## Problem

In hydrogen-like Bi$^{82+}$ ($Z$ = 83) an electron of mass $m$ and $g=2$ has the potential energy $V=-\kappa/r$, $\kappa=Z\alpha\hbar c$, of a fixed point nucleus. Take $mc^2$ = 510.999 keV and $1/\alpha$ = 137.036. The orbit obeys $E=\varepsilon+V$ with $\varepsilon=\sqrt{c^2p^2+m^2c^4}$, and the spin obeys Thomas's equation

$$\dot{\mathbf s}=\boldsymbol\Omega\times\mathbf s,\qquad \boldsymbol\Omega=\frac{\kappa c^2\,\mathbf L}{r^3\varepsilon(\varepsilon+mc^2)},\qquad \mathbf L=\mathbf r\times\mathbf p .$$

Consider bound orbits with $0<E<mc^2$ and $L>\kappa/c$. Loops on an invariant torus consist of time evolution and rigid rotations. By convention, a rigid rotation turns orbit and spin together, and angles are right-handed about $\mathbf L$.

(a) Find the spin rotation angles of the radial and angular loops.

(b) Quantise the tori semiclassically and derive the energy levels.

(c) Evaluate the binding energies for $n=1,2$, the $2p$ splitting, and the spin rotation per radial period in $2p_{1/2}$.

## Solution

**(a)** With $u=1/r$, turning points $u_\pm$ and $\Gamma=\sqrt{1-\kappa^2/(cL)^2}$,

$$c^2p_r^2=(E+\kappa u)^2-m^2c^4-c^2L^2u^2=c^2L^2\Gamma^2(u_+-u)(u-u_-).\tag{1}$$

Since $\dot r=c^2p_r/\varepsilon$ and $\dot\varphi=c^2L/(\varepsilon r^2)$, we have $du/d\varphi=-p_r/L$, so

$$u=\tfrac12(u_++u_-)+\tfrac12(u_+-u_-)\cos\Gamma\varphi .$$

One radial period sweeps $\Delta\varphi=2\pi/\Gamma$. The spin turns about the constant vector $\mathbf L$ at the rate $\Omega/\dot\varphi=u/(u+w)$, where $w=(E+mc^2)/\kappa$. Its rotation per radial period is

$$\chi=\int_0^{2\pi/\Gamma}\frac{u\,d\varphi}{u+w}=\frac{2\pi}{\Gamma}\left[1-\frac{w}{\sqrt{(w+u_+)(w+u_-)}}\right].$$

Setting $u=-w$ in (1) gives $\Gamma^2(w+u_+)(w+u_-)=w^2$, hence

$$\chi=2\pi\left(\frac1\Gamma-1\right).\tag{2}$$

The radial loop is one radial period closed by a rigid rotation through $-\Delta\varphi$. The angular loop is one full rigid rotation about $\mathbf L$. Their spin rotation angles are

$$\theta_r=\chi-\Delta\varphi=-2\pi,\qquad \theta_L=2\pi .$$

**(b)** Around loop $i$, with Maslov index $\mu_i$, the orbital wave gains the phase $\hbar^{-1}\oint\mathbf p\cdot d\mathbf q-\pi\mu_i/2$. A spinor with projection $m_s=\pm\frac12$ along $\mathbf L$ gains $-m_s\theta_i$. Single-valuedness requires

$$\oint_i\mathbf p\cdot d\mathbf q=2\pi\hbar\left(n_i+\frac{\mu_i}{4}+m_s\frac{\theta_i}{2\pi}\right),$$

where we take $n_i=0,1,2,\dots$ Each loop passes two turning points, radial or polar, so $\mu_i=2$. Writing $n_L=l$ and $I_r=\frac1{2\pi}\oint p_r\,dr$,

$$I_r=\hbar\left(n_r+\tfrac12-m_s\right)\equiv\hbar N,\qquad L=\hbar\left(l+\tfrac12+m_s\right)\equiv\hbar k .$$

Both $N$ and $k$ are integers; $N=0$ is taken as the circular limit $u_+\to u_-$. The condition $L>\kappa/c$ reads $k>Z\alpha$ = 0.6057. It admits every $k\ge1$ and excludes $l=0$, $m_s=-\frac12$.

Applying $\oint\sqrt{-A+2B/r-C/r^2}\,dr=2\pi(B/\sqrt A-\sqrt C)$ to (1) gives

$$I_r=\frac{\kappa E}{c\sqrt{m^2c^4-E^2}}-\sqrt{L^2-\kappa^2/c^2}.$$

The third action, $L_z$, does not enter. Solving for $E$ yields Sommerfeld's formula,

$$\boxed{E=mc^2\left[1+\frac{(Z\alpha)^2}{\left(N+\sqrt{k^2-(Z\alpha)^2}\right)^2}\right]^{-1/2}}\tag{3}$$

With $j=l+m_s$ and $n=n_r+l+1$ we have $k=j+\frac12$ and $N=n-k$, so (3) coincides with the Dirac fine-structure formula.

**(c)** Equation (3) gives:

| Level | $n_r$ | $l$ | $m_s$ | $N$ | $k$ | $mc^2-E$ (keV) |
|---|---|---|---|---|---|---|
| $1s_{1/2}$ | 0 | 0 | $+\frac12$ | 0 | 1 | 104.39 |
| $2s_{1/2}$ | 1 | 0 | $+\frac12$ | 1 | 1 | 26.80 |
| $2p_{1/2}$ | 0 | 1 | $-\frac12$ | 1 | 1 | 26.80 |
| $2p_{3/2}$ | 0 | 1 | $+\frac12$ | 0 | 2 | 24.00 |

The levels $2s_{1/2}$ and $2p_{1/2}$ share $N$ and $k$ and are therefore degenerate. The splitting is $E(2p_{3/2})-E(2p_{1/2})$ = **2.81 keV**.

The nuclear charge $Z$ is varied in the figure, which shows the binding energies from (3) for a point nucleus, each divided by its Bohr value $mc^2(Z\alpha)^2/(2n^2)$. All ratios start from 1 at small $Z$, but the $k=1$ levels rise steeply as $Z\alpha\to1$, where $L$ approaches $\kappa/c$, while $2p_{3/2}$ stays close to its Bohr value. In bismuth the two $n=2$ curves have reached 1.144 and 1.024, and the gap between them corresponds to the $2p$ splitting.

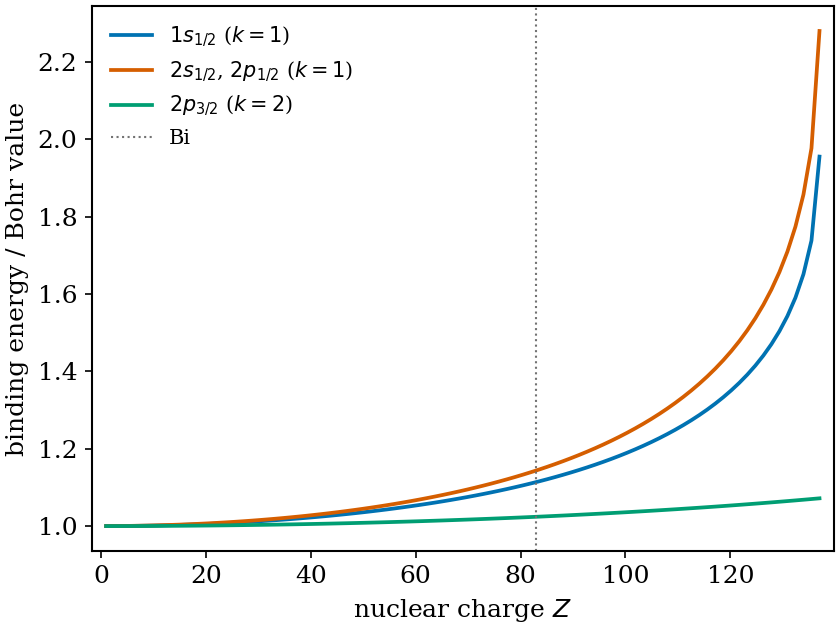

For $2p_{1/2}$, $L=\hbar$ gives $\Gamma$ = 0.7957. By (2) the spin turns through $\chi$ = **1.61 rad** (92.4°) per radial period.